PENETRATION LENGTH OF A STICKY SPECIES IN A WAFER GAP

1. Model and statement of the result

In a hot-wall batch reactor the wafers stand face to face in a stack. A reactive species formed in the gas around the stack reaches the wafer faces by diffusing into the gaps between them, and it is captured by the faces on the way. Its deposit therefore thins with distance from the wafer edge. We define the penetration length as the distance over which the deposit falls by a factor e once the entrance region has been left behind.

Let two wafer faces be the planes y = +a and y = −a, so that the gap has width d = 2a. The edge is taken to be straight and to lie at x = 0. The gap extends over all x > 0, and nothing depends on the third coordinate. The number density n(x, y) of the species is governed by four premises.

(a) The gas in the gap is at rest, at uniform temperature and pressure. The species is dilute, and its mean free path is small compared with d. Its flux is given by Fick's law, −D∇n, with constant diffusivity D.

(b) The state is steady. The species is neither made nor destroyed in the gas of the gap, and the growing film does not change d.

(c) Each face captures J = kn molecules per unit area and time, where n is the density at the face. The capture velocity k is positive, uniform and the same for both faces. Captured molecules stay where they land, so the deposit is proportional to J.

(d) The density has a uniform value n₀ across the entrance and remains bounded inside the gap.

By (a) and (b) the density obeys Laplace's equation. By (c) the diffusive flux into a face equals the capture rate, so −D ∂n/∂y = kn at y = a and D ∂n/∂y = kn at y = −a. We introduce

ξ = x/a,  η = y/a,  u = n/n₀,  B = ka/D = kd/(2D).

The Damköhler number B compares the capture velocity with the diffusion velocity D/a. The problem becomes

∂²u/∂ξ² + ∂²u/∂η² = 0,  (1)

∂u/∂η ± Bu = 0 at η = ±1,  (2)

u(0, η) = 1.  (3)

We write w(ξ) = u(ξ, 1) for the scaled density at a face, so that J = kn₀w.

The result to be derived is that far from the edge J is proportional to exp(−mx), where m is the smallest positive root of

m tan(md/2) = k/D.  (4)

The penetration length Λ = 1/m has the limits

Λ → √(Dd/(2k)) for B → 0,  Λ → d/π for B → ∞.  (5)

The first derivation expands the density in functions of the coordinate across the gap. The second transforms the problem along the gap and finds the decay rate as a singularity in the complex plane.

2. First derivation: eigenfunctions across the gap

Consider the functions φ(η) that satisfy

−φ″ = λφ,  φ′ ± Bφ = 0 at η = ±1.

This is a regular Sturm–Liouville problem. Its eigenvalues are therefore real and simple, and its eigenfunctions form a complete orthogonal set among the square-integrable functions on −1 ≤ η ≤ 1. Multiplying the equation by φ, integrating by parts and using the boundary conditions gives

λ ∫ φ² dη = ∫ (φ′)² dη + B[φ(1)² + φ(−1)²].  (6)

Here and below, integrals over η run from −1 to 1. The right side of (6) is positive for any φ that does not vanish identically, so every eigenvalue is positive, and we write λ = θ² with θ > 0.

The problem is unchanged by the reflection η → −η and its eigenvalues are simple, so each eigenfunction is either even or odd. An odd one, sin θη, meets the boundary conditions if θ cot θ = −B. This requires a negative cotangent and hence θ > π/2. An even one, cos θη, meets them if −θ sin θ + B cos θ = 0, that is, if

θ tan θ = B.  (7)

In each interval jπ < θ < jπ + π/2, with j = 0, 1, 2, …, the left side of (7) rises monotonically from zero to infinity. Between these intervals it is negative. There is thus one root θⱼ in each interval and none elsewhere. The root θ₀ lies below π/2, so it gives the lowest eigenvalue of all, even or odd.

Now project the density on an eigenfunction by defining U(ξ) = ∫ u φ dη. Two integrations by parts give

∫ φ ∂²u/∂η² dη = [φ ∂u/∂η − u φ′] + ∫ u φ″ dη,

where the bracket is taken between η = −1 and η = 1. It vanishes at both limits, because u and φ obey the same boundary conditions. The last integral equals −θ²U. Multiplying (1) by φ and integrating across the gap therefore gives

U″ = θ²U.  (8)

Of the two solutions, the growing exponential is excluded because u is bounded. Hence U(ξ) = U(0) exp(−θξ): each mode decays along the gap at a rate equal to its wavenumber across the gap.

The starting values follow from (3). They vanish for the odd modes. For the even modes we need

∫ cos θη dη = 2 sin θ/θ,  ∫ cos² θη dη = 1 + sin θ cos θ/θ.

The expansion coefficient is the ratio of these two integrals, and completeness gives

u(ξ, η) = Σⱼ Aⱼ cos(θⱼη) exp(−θⱼξ),  Aⱼ = 2 sin θⱼ/(θⱼ + sin θⱼ cos θⱼ).  (9)

At the face the coefficient of the exponential is cⱼ = Aⱼ cos θⱼ. Multiply its numerator and denominator by θⱼ/cos² θⱼ. By (7) the numerator becomes 2θⱼ tan θⱼ = 2B, and the denominator becomes θⱼ²(1 + tan² θⱼ) + θⱼ tan θⱼ = θⱼ² + B² + B. Thus

w(ξ) = Σⱼ cⱼ exp(−θⱼξ),  cⱼ = 2B/(θⱼ² + B² + B).  (10)

All the cⱼ are positive. For j ≥ 1 we have θⱼ > jπ and so cⱼ < 2B/(jπ)². Since the sum of 1/j² is π²/6, the terms with j ≥ 1 together amount to less than (B/3) exp(−θ₁ξ). Because θ₁ − θ₀ > π/2, their ratio to the first term tends to zero as ξ grows. Far from the edge, therefore,

J ≈ kn₀c₀ exp(−mx),  m = θ₀/a.

Putting θ₀ = md/2 and B = kd/(2D) into (7) and dividing by d/2 gives (4).

3. Second derivation: transform along the gap

We return to (1)–(3) and make no use of the eigenfunctions. Assume that u and ∂u/∂ξ tend to zero as ξ → ∞, and that the sine transform

û(s, η) = ∫₀^∞ u(ξ, η) sin sξ dξ,  s > 0,  (11)

exists and may be differentiated with respect to η under the integral. No functional form is assumed for the decay. Two integrations by parts give

∫₀^∞ (∂²u/∂ξ²) sin sξ dξ = s u(0, η) − s²û.

With the entrance value (3), Laplace's equation turns into an ordinary differential equation for each s,

∂²û/∂η² − s²û = −s.  (12)

Its general solution is û = 1/s + C cosh sη + C′ sinh sη. The conditions (2) have constant coefficients, so they hold for û as they do for u. Their sum and difference give

C′(s cosh s + B sinh s) = 0,  C(s sinh s + B cosh s) = −B/s.

For positive s and B both brackets are positive. Hence C′ = 0, and

û(s, η) = (1/s)[1 − B cosh sη/(s sinh s + B cosh s)].  (13)

The inverse transform is u = (2/π) ∫₀^∞ û sin sξ ds. For ξ > 0 the term 1/s contributes 1, by Dirichlet's integral. At the face η = 1 we obtain

w(ξ) = 1 − (2/π) ∫₀^∞ W(s) sin sξ ds,  W(s) = B/[s(s tanh s + B)].  (14)

This gives the whole deposit profile as a single integral, without the solution of any transcendental equation.

To find the behaviour at large ξ we continue W to complex s. Since W is odd, the integral can be extended over the whole real axis:

w(ξ) = 1 − (1/(πi)) P∫ W(s) exp(isξ) ds.  (15)

The symbol P denotes the principal value at s = 0, where W has a simple pole of residue 1. The function W equals B cosh s/[s(s sinh s + B cosh s)], a ratio of entire functions, so all its singularities are poles. Those away from the origin lie where tanh s = −B/s.

Write s = α + iβ with α and β real. The real part of this condition is

sinh 2α/(cosh 2α + cos 2β) = −Bα/(α² + β²).  (16)

If α ≠ 0, the denominator on the left is positive, so the left side has the sign of α while the right side has the opposite sign. All the poles therefore lie on the imaginary axis. There we put s = iθ and use s tanh s = −θ tan θ, and the condition for a pole becomes θ tan θ = B. The function θ tan θ takes each positive value once between jπ and jπ + π/2 and is negative in the remaining intervals. The poles in the upper half-plane are thus the points s = iθⱼ, one in each such interval.

For their residues we need the derivative of s tanh s + B, which is tanh s + s(1 − tanh² s). Multiplied by s and evaluated at s = iθⱼ, it becomes

−θⱼ tan θⱼ − θⱼ²(1 + tan² θⱼ) = −(θⱼ² + B² + B).

This is not zero, so the poles are simple, and the residue of W(s) exp(isξ) at s = iθⱼ is

ρⱼ = −B exp(−θⱼξ)/(θⱼ² + B² + B).  (17)

Now integrate W(s) exp(isξ) anticlockwise around a rectangle. Its base runs along the real axis from −L to L and passes above the origin on a small semicircle. Its top lies on the line β = Nπ, with N a positive integer, so that it encloses the poles j = 0, …, N − 1.

The semicircle is traversed clockwise and contributes −πi as its radius shrinks. On the vertical sides |W| falls as 1/L² and |exp(isξ)| ≤ 1, so these sides contribute nothing as L → ∞. On the top, tanh s = tanh α, and the real part of s tanh s + B is α tanh α + B. There we also have |s| ≥ √(α² + π²) and |exp(isξ)| = exp(−Nπξ). The contribution of the top is therefore at most

exp(−Nπξ) ∫ B dα/[√(α² + π²) (α tanh α + B)]

in magnitude, with the integral taken over all real α. This integral converges and does not depend on N.

By the residue theorem, the principal value in (15) equals πi + 2πi Σⱼ ρⱼ, apart from a remainder of order exp(−Nπξ). The term πi cancels the leading 1 in (15), and we are left with

w(ξ) = Σⱼ 2B exp(−θⱼξ)/(θⱼ² + B² + B) + O(exp(−Nπξ)),  (18)

where j runs from 0 to N − 1. Take N = 1. The single enclosed pole has θ₀ < π/2, so its term decays more slowly than the remainder. The deposit then falls as exp(−θ₀x/a), and m = θ₀/a is the smallest positive root of (4). Letting N → ∞ at fixed ξ > 0 reproduces the whole series (10). The two derivations agree on the amplitudes as well as on the decay rates.

The integral (14) also fixes the sum of the amplitudes. For ξ < 1 its integrand is bounded in magnitude by min(1, s) W(s), which is integrable, and it tends to zero with ξ. Hence w → 1 at the edge, and Σⱼ cⱼ = 1. Since the cⱼ are positive and the θⱼ increase with j, it follows that for every ξ > 0

c₀ exp(−θ₀ξ) < w(ξ) < c₀ exp(−θ₀ξ) + (1 − c₀) exp(−θ₁ξ) < exp(−θ₀ξ).  (19)

The deposit at any distance x > 0 is thus less than exp(−mx) times its edge value. The higher modes add to the leading term a fraction smaller than [(1 − c₀)/c₀] exp(−(θ₁ − θ₀)ξ).

4. The two limits and the range between them

Equation (7) can be written as 1/B = cot θ₀/θ₀. The partial-fraction expansion of the cotangent gives

cot θ/θ = 1/θ² − g(θ),  g(θ) = 2 Σ 1/(q²π² − θ²),

where the sum runs over q = 1, 2, 3, …. Hence 1/θ₀² = 1/B + g(θ₀). Multiplying by a², and using Λ = a/θ₀ and a²/B = Dd/(2k), we find

Λ² = Dd/(2k) + (d²/4) g(θ₀).  (20)

Every term of g increases with θ between 0 and π/2. At the lower end g(0) = 1/3. At the upper end the cotangent vanishes, so g(π/2) = 4/π². For all values of k, therefore,

Dd/(2k) + d²/12 < Λ² < Dd/(2k) + d²/π².  (21)

Slow surface reaction. The ratio of the second term of (20) to the first is Bg(θ₀), which is less than 4B/π². As B → 0 it vanishes and Λ → √(Dd/(2k)), the first limit in (5). In this limit θ₀²/B → 1, so that c₀ → 1 and cos θ₀η → 1. The density becomes uniform across the gap, and a single exponential describes the deposit from the edge inward. The same length follows from a balance on a slice of the gap with uniform density: diffusion through the width d supplies what the two faces capture, so Dd ∂²n/∂x² = 2kn.

Diffusion-limited capture. Since θ₀ < π/2, equation (7) gives tan θ₀ > 2B/π. As B → ∞, then, θ₀ → π/2 and Λ → d/π, the second limit in (5). The leading mode becomes cos(πy/d), which vanishes on both faces, and Λ depends on neither k nor D. The inequality θ₀ < π/2 also shows that Λ > d/π for every finite k.

The whole profile can be summed in this limit. For each j we have θⱼ → (2j + 1)π/2 and kcⱼ → 4D/d. At fixed x > 0 the series (10) becomes geometric, with the sum

J = (4Dn₀/d) Σⱼ exp(−(2j + 1)πx/d) = (2Dn₀/d)/sinh(πx/d).  (22)

Between the limits, the square root of the upper bound in (21) is an explicit estimate of Λ that tends to the right value at both ends. Its ratio to Λ is √(θ₀ cot θ₀ + 4θ₀²/π²). Maximizing this ratio over θ₀ shows that the estimate is too high by at most 2.5 %, the maximum being reached at B = 2.6.

Solving (7) at each B traces the passage between the two limits in (5), plotted here as Λ/d = 1/(2θ₀), which depends on B alone. The exact length follows the slow-reaction formula at small B and levels off at d/π at large B, staying above both limits, which cross at B = π²/4. The estimate from (21) lies just above the exact curve throughout, even near this crossing, where either limit alone is too short.

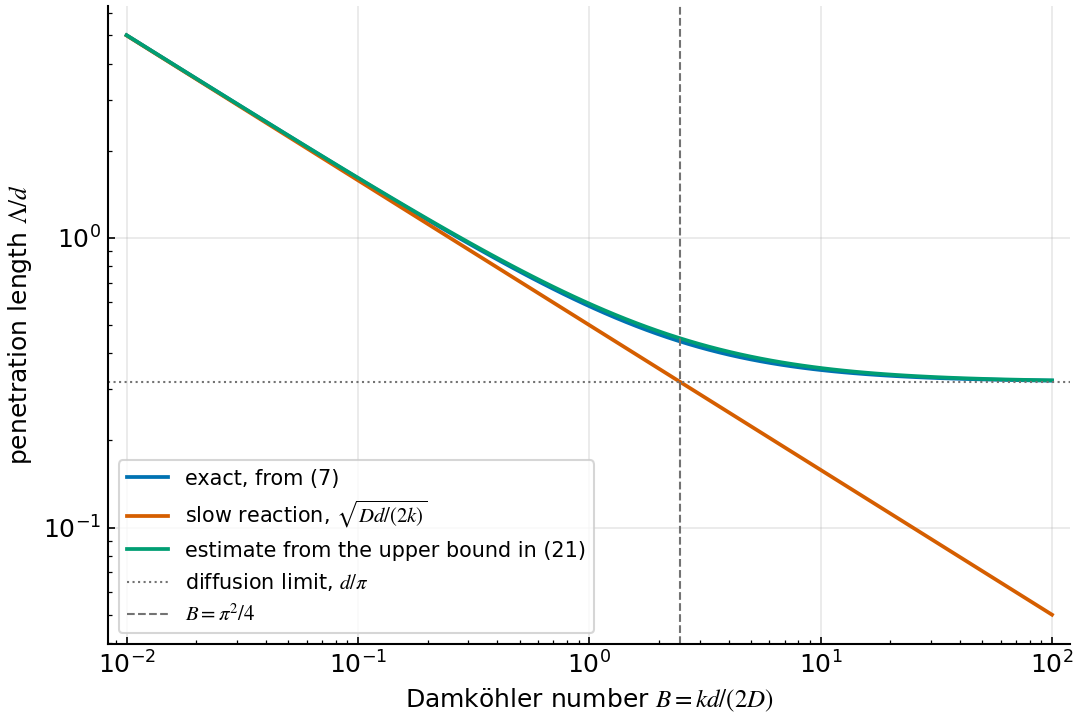

5. Silylene in a silane-filled gap

Let silylene be formed outside the stack by the pyrolysis SiH₄ → SiH₂ + H₂, and let it diffuse through silane into a gap of width d = 5 mm. The pressure is p = 1 Torr and the temperature is T = 900 K. The molecular masses are M₁ = 30 amu for silylene and M₂ = 32 amu for silane. We treat the molecules as hard spheres with an assumed collision diameter σ = 0.4 nm, and we assume a series of values for the probability γ that a silylene molecule sticks when it strikes a face. The numbers that follow belong to this model gas.

The first Chapman–Enskog approximation for hard spheres gives

D = [3k_BT/(8pσ²)] √(k_BT/(2πμ)),  (23)

where k_B is Boltzmann's constant and μ = M₁M₂/(M₁ + M₂). This yields D = 606 cm²/s. The mean speed of the silylene molecules is v̄ = √(8k_BT/(πM₁)) = 797 m/s. We define the mean free path by ℓ = 3D/v̄ and obtain ℓ = 0.228 mm. The gap is 21.9 mean free paths wide, in keeping with premise (a).

To relate k to γ, take the velocity distribution of the molecules approaching a face to be a Maxwellian with a drift toward the face, kept to first order in the drift velocity J/n. The flux striking the face is then nv̄/4 + J/2. A fraction γ of it sticks, so J = γ(nv̄/4 + J/2). Solving for J = kn gives

k = γv̄/(4 − 2γ).  (24)

The largest capture velocity is v̄/2, at γ = 1, and the largest Damköhler number is accordingly 3d/(4ℓ). Solving (7) for five assumed sticking probabilities gives the following values.

γ;  k (m/s);  B;  Λ (mm);  √(Dd/(2k)) (mm);  c₀
1;  398;  16.4;  1.69;  0.616;  0.114
0.1;  21.0;  0.865;  3.07;  2.69;  0.759
0.01;  2.00;  0.0826;  8.82;  8.70;  0.973
0.001;  0.199;  0.00823;  27.6;  27.6;  0.997
0.0001;  0.0199;  8.22 × 10⁻⁴;  87.2;  87.2;  1.00

For γ = 1 the penetration length is 1.69 mm, which lies 6.1 % above the limit d/π = 1.59 mm. The slow-reaction formula, applied to this case, would give a length below that lower bound. In the last three rows the slow-reaction formula is within 2 % of Λ.

By (23) and (24), D varies as 1/p at fixed temperature while k does not depend on p. At fixed γ the length therefore scales as √(d/p) in the slow-reaction limit. In the diffusion-limited regime it is proportional to d and independent of pressure.

The two derivations can be compared numerically for γ = 1, where θ₀ = 1.481 and θ₁ = 4.448. The next table gives w = J/(kn₀) from ten terms of the series (10), from the integral (14), and from the leading mode alone.

x (mm);  series;  integral;  leading mode
1;  0.08766;  0.08766;  0.06292
2;  0.03812;  0.03812;  0.03480
5;  0.005899;  0.005899;  0.005884
10;  3.043 × 10⁻⁴;  3.043 × 10⁻⁴;  3.043 × 10⁻⁴

By (19), the higher modes add less than 1 % to the leading one beyond x = 5.61 mm. The leading mode falls tenfold over each distance Λ ln 10 = 3.89 mm.

6. What each route assumes

Premises common to both. Both routes start from (1)–(3), so both rest on premises (a)–(d). Their agreement checks the solution of the model and leaves its premises untested. Both need the problem to be linear, the first in order to add modes and the second in order to transform the boundary conditions. Both also need k and D to be independent of x.

The eigenfunction route. This route uses the completeness theorem for a regular Sturm–Liouville problem, which applies because the gap has finite width and the boundary conditions are homogeneous with real coefficients. It needs B > 0 to make the right side of (6) positive. Far inside the gap it asks no more than boundedness, and the exponential decay comes out of (8).

The uniform entrance density is used at a single step, the evaluation of U(0). Any other square-integrable entrance profile changes the amplitudes and leaves the decay rates as they are. If that profile is non-negative and has a positive integral, its projection on cos θ₀η is positive, because cos θ₀η > 0 throughout the gap. The leading mode is then present, and Λ is the same for all such profiles, symmetric or not.

The straight edge is not essential to this route either. For circular wafers of radius R, with uniform density n₀ at the rim, the transverse problem is unchanged. The second derivative in (8) is replaced by the radial part of the Laplacian. The solution regular on the axis is the modified Bessel function I₀, so at radius r

J(r) = kn₀ Σⱼ cⱼ I₀(θⱼr/a)/I₀(θⱼR/a).  (25)

For large argument I₀(z) ≈ exp(z)/√(2πz). When mr ≫ 1, the leading term of (25) is therefore kn₀c₀ √(R/r) exp(−m(R − r)). The straight-edge result is recovered with x = R − r when both Λ and x are small compared with R. For R = 100 mm in the model gas, the leading term gives a centre-to-edge ratio c₀/I₀(mR) of 9.63 × 10⁻⁵ at γ = 0.01 and 0.737 at γ = 0.0001.

The transform route. This route uses neither orthogonality nor completeness of the transverse modes. It relies instead on Fourier inversion and the residue theorem. It needs a half-line in x along which the coefficients of the equation are constant, so the straight edge is built into it. It needs the density itself to be prescribed at the entrance, since that is the boundary value which appears in the sine transform of the second derivative. It also assumes from the start that u and its slope vanish at infinity, which is a stronger premise than boundedness. The location of the poles is proved in (16), where B > 0 is used.

The integral (14) does not need the poles to be separated, and it keeps a meaning when the opposite wafer is removed. Substitute s = Bt and let a → ∞ at fixed x, k and D. Then tanh Bt → 1, and

w → (2/π) ∫₀^∞ sin(kxt/D) dt/(1 + t).  (26)

An integration by parts shows that for kx/D ≫ 1 this tends to 2D/(πkx), so that J ≈ 2Dn₀/(πx), in agreement with (22) for x ≪ d. Next to a single face the deposit falls as a power of distance. The exponential decay is thus a consequence of confinement between two faces. The profile (26) varies over the length D/k, which equals 2ℓ/3 at γ = 1. For that case the initial fall from the value kn₀ is a feature of the continuum equations on a scale below one mean free path, whereas Λ spans 7.4 mean free paths.

Reactions inside the gap. Premise (b) can be relaxed to admit pyrolysis in the gap at a uniform rate S per unit volume, together with a first-order gas-phase loss of rate constant ν. The density then obeys D∇²n − νn + S = 0. Subtract the solution that is independent of x and satisfies the conditions at the faces. For ν = 0 this solution is S[(a² − y²)/(2D) + a/k], and it lays down a uniform deposit with J = Sa on each face.

The remainder obeys the equation without S, and its projections satisfy (8) with θ² replaced by θ² + νa²/D. Provided its entrance profile has a non-zero projection on the lowest mode, the edge contribution to the deposit decays over the length

Λ′ = 1/√(m² + ν/D).  (27)

The decay length of the edge contribution is therefore independent of S, while a gas-phase loss shortens it by the factor 1/√(1 + ν/(Dm²)). It is close to 1/m when ν ≪ Dm². For the model silylene with γ = 1 in the 5 mm gap, this rate is Dm² = 2.13 × 10⁴ s⁻¹.